# Notes: what damps $\mathbf f_1$ in a corona drift region

## Model and conventions

I consider the drift region of a corona ionizer above a wafer stage, filled with dry air at 1 atm and 300 K. The ideal gas law gives $N=$ 2.45 × 10²⁵ m⁻³. The field is $E=$ 5000 V/cm, uniform and steady.

A model gas stands in for the air. Its molecules are at rest, in their lowest level, and so heavy ($m\ll M$) that I drop elastic recoil loss. Two collision processes act, with cross sections independent of speed:

- elastic scattering, with assumed momentum-transfer cross section $\sigma_e=$ 6 Å²;
- excitation, with assumed total cross section $\sigma_i=$ 2 Å², assumed energy loss $\Delta=$ 0.05 eV and isotropic outgoing direction.

Attachment, ionisation and electron–electron collisions are left out.

The electron charge is $-e$, and $\varepsilon=mv^2/2$. I truncate the distribution after two terms,

$$f=f_0(v)+\frac{\mathbf v}{v}\cdot\mathbf f_1(v),\qquad n=4\pi\int_0^\infty v^2f_0\,dv,$$

where both parts may also depend on position and time. The Boltzmann equation is

$$\partial_t f+\mathbf v\cdot\nabla f-\frac{e}{m}\mathbf E\cdot\nabla_v f=C[f].$$

Averaging it over directions, and then averaging it after multiplication by $3\mathbf v/v$, gives

$$\partial_t f_0+\frac v3\nabla\cdot\mathbf f_1-\frac{e}{3mv^2}\frac{\partial}{\partial v}\left(v^2\mathbf E\cdot\mathbf f_1\right)=C_0,\tag{1}$$

$$\partial_t\mathbf f_1+v\nabla f_0-\frac{e\mathbf E}{m}\frac{\partial f_0}{\partial v}=\mathbf C_1.\tag{2}$$

For $C_0$ I count electrons per unit energy, which are proportional to $vf_0$. Excitation moves them from $\varepsilon+\Delta$ to $\varepsilon$. To first order in $\Delta$, and treating the loss as continuous down to $\varepsilon=0$,

$$C_0=\frac{\Delta}{v}\frac{\partial}{\partial\varepsilon}\left(v\nu_i f_0\right),\qquad \nu_i=Nv\sigma_i.\tag{3}$$

## First attempt (WRONG)

**This section contains an error, and its results are wrong.** Primes mark the wrong quantities.

I reasoned that elastic collisions turn electrons while excitation cools them. So I gave the elastic collisions to $\mathbf f_1$ and the excitation to $f_0$:

$$\mathbf C_1=-Nv\sigma_e\,\mathbf f_1.\tag{4, wrong}$$

In the steady, uniform region, (2) then gives

$$\mathbf f_1'=\frac{e\mathbf E}{mNv\sigma_e}\frac{\partial f_0'}{\partial v}.$$

I put this into (1), changed the variable to $\varepsilon$ and integrated once. With no flux through $\varepsilon=0$,

$$\frac{e^2E^2v^2}{3N\sigma_e}\frac{\partial f_0'}{\partial\varepsilon}+\Delta Nv^2\sigma_i f_0'=0.$$

The solution is $f_0'\propto e^{-\varepsilon/\theta'}$ with

$$\theta'=\frac{e^2E^2}{3N^2\sigma_i\sigma_e\Delta}.$$

This gave $\theta'=$ 2.32 eV. The drift speed, which is the magnitude of $(4\pi/3n)\int v^3\mathbf f_1'\,dv$, came out as

$$w'=\frac{2eE}{3mN\sigma_e}\sqrt{\frac{2m}{\pi\theta'}},$$

or 4.99 × 10⁴ m/s. **Both numbers are wrong.**

## The symptom

I first checked energy. The field supplies $eEw'$ per electron, and excitation removes $N\sigma_i\Delta\sqrt{8\theta'/(\pi m)}$. Both are 2.49 × 10¹⁰ eV/s, so this check does not expose the error.

Then I checked momentum. An excitation sends the electron out isotropically, so on average it removes the whole incoming momentum $m\mathbf v$. A process with momentum-loss cross section $s$ therefore removes, per electron and unit time,

$$\mathbf P_s=\frac{4\pi mNs}{3n}\int_0^\infty v^4\mathbf f_1'\,dv
=\frac{4\pi s\,e\mathbf E}{3n\sigma_e}\int_0^\infty v^3\frac{\partial f_0'}{\partial v}\,dv
=-\frac{s}{\sigma_e}\,e\mathbf E.$$

The last step is an integration by parts. Elastic collisions alone already use up the entire force $-e\mathbf E$. Excitation removes a further $\sigma_i/\sigma_e$ of it. The total removal is 1.33 times the supply, so the supposed steady state cannot be steady.

## The faulty line

The fault is (4). I had sorted collisions by whether they change the energy, but $\mathbf f_1$ responds to the loss of direction. An excitation takes an electron out of its old direction as well as out of its old energy.

## Mended derivation

For each process, $\mathbf C_1$ is in-scattering minus out-scattering.

**Elastic.** The speed is unchanged, and scattering through an angle $\chi$ returns the fraction $\cos\chi$ of the directed part. The net rate is

$$-Nv\,\mathbf f_1\int(1-\cos\chi)\frac{d\sigma}{d\Omega}\,d\Omega=-Nv\sigma_e\mathbf f_1.$$

**Excitation.** Out-scattering contributes $-Nv\sigma_i\mathbf f_1$. Electrons arriving from higher energy are isotropic and contribute nothing to $\mathbf f_1$.

Together,

$$\mathbf C_1=-\nu_m\mathbf f_1,\qquad \nu_m=Nv\sigma_m,\qquad \sigma_m=\sigma_e+\sigma_i.\tag{5}$$

When fields vary slowly enough that $\partial_t\mathbf f_1$ can be dropped beside $\nu_m\mathbf f_1$, (2) becomes

$$\boxed{\mathbf f_1=\frac{e\mathbf E}{m\nu_m}\frac{\partial f_0}{\partial v}-\frac{v}{\nu_m}\nabla f_0}\tag{6}$$

Equation (1) closes with this $\mathbf f_1$. Since $\partial/\partial v=mv\,\partial/\partial\varepsilon$, its field term in a uniform region is

$$-\frac1v\frac{\partial}{\partial\varepsilon}\left(vD_\varepsilon\frac{\partial f_0}{\partial\varepsilon}\right),\qquad D_\varepsilon=\frac{e^2E^2v^2}{3\nu_m}.\tag{7}$$

Field heating is thus a diffusion in energy, and excitation enters its coefficient through $\nu_m$.

In the steady state, (3) and (7) with zero flux at $\varepsilon=0$ give

$$D_\varepsilon\frac{\partial f_0}{\partial\varepsilon}+\Delta\nu_i f_0=0.$$

Here $\nu_i/D_\varepsilon$ does not depend on $v$, so $f_0\propto e^{-\varepsilon/\theta}$ with

$$\theta=\frac{e^2E^2}{3N^2\sigma_i\sigma_m\Delta},\qquad
w=\frac{2eE}{3mN\sigma_m}\sqrt{\frac{2m}{\pi\theta}}.\tag{8}$$

The momentum check now closes: elastic collisions take the share $\sigma_e/\sigma_m$ of the force and excitation takes $\sigma_i/\sigma_m$.

The gradient term in (6) gives the diffusion coefficient across the field. For a density gradient perpendicular to $\mathbf E$, to first order in that gradient, $f_0$ keeps its shape and

$$D_\perp=\frac1n\int_0^\infty\frac{4\pi v^4}{3\nu_m}f_0\,dv=\frac{1}{3N\sigma_m}\sqrt{\frac{8\theta}{\pi m}}.\tag{9}$$

Two ratios check the premises. The energy loss per excitation is $\Delta/\theta=$ 0.029. The anisotropy is

$$\frac{|\mathbf f_1|}{f_0}=\frac{eE}{N\sigma_m\theta}=\frac{3N\sigma_i\Delta}{eE},$$

which equals 0.15 at every speed. The last form does not contain the damping cross section, so the wrong attempt has the same anisotropy and this ratio could not have warned me.

## Size of the error

Let $r=\sigma_m/\sigma_e=$ 1.33. The slip replaces $\sigma_m$ by $\sigma_e$ in (8) and (9), including inside $\theta$.

| Quantity | Mended | Wrong | Wrong/mended |
|---|---|---|---|
| $\theta$ (eV) | 1.74 | 2.32 | $r=$ 1.33 |
| $w$ (m/s) | 4.32 × 10⁴ | 4.99 × 10⁴ | $r^{1/2}=$ 1.15 |
| $D_\perp$ (m²/s) | 0.150 | 0.232 | $r^{3/2}=$ 1.54 |

For the model drift region, the slip overstates the electron energy scale by 33 percent, the drift speed by 15 percent and the transverse diffusion coefficient by 54 percent. The drift speed suffers least because the excessive $\theta'$ partly offsets the missing damping. In diffusion the two errors reinforce each other.

How much does the slip matter in a gas with stronger or weaker elastic scattering? The ratios of wrong to mended values are plotted against $\sigma_e$, with $\sigma_i=$ 2 Å² and the other inputs held fixed. All three fall towards 1 as elastic scattering comes to dominate the damping, and $D_\perp$ stays the most affected throughout.

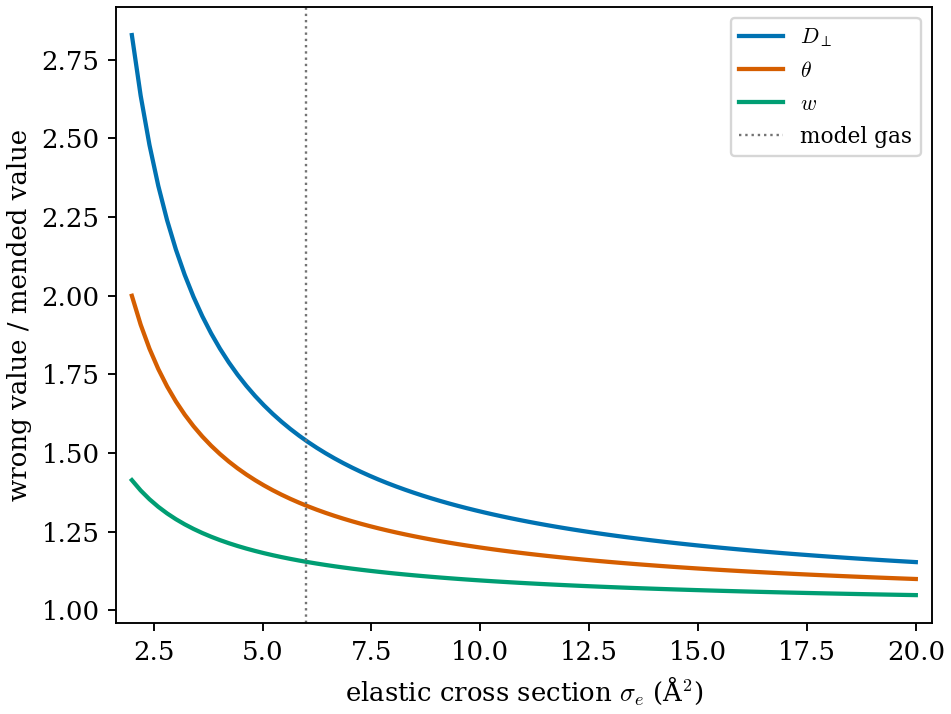

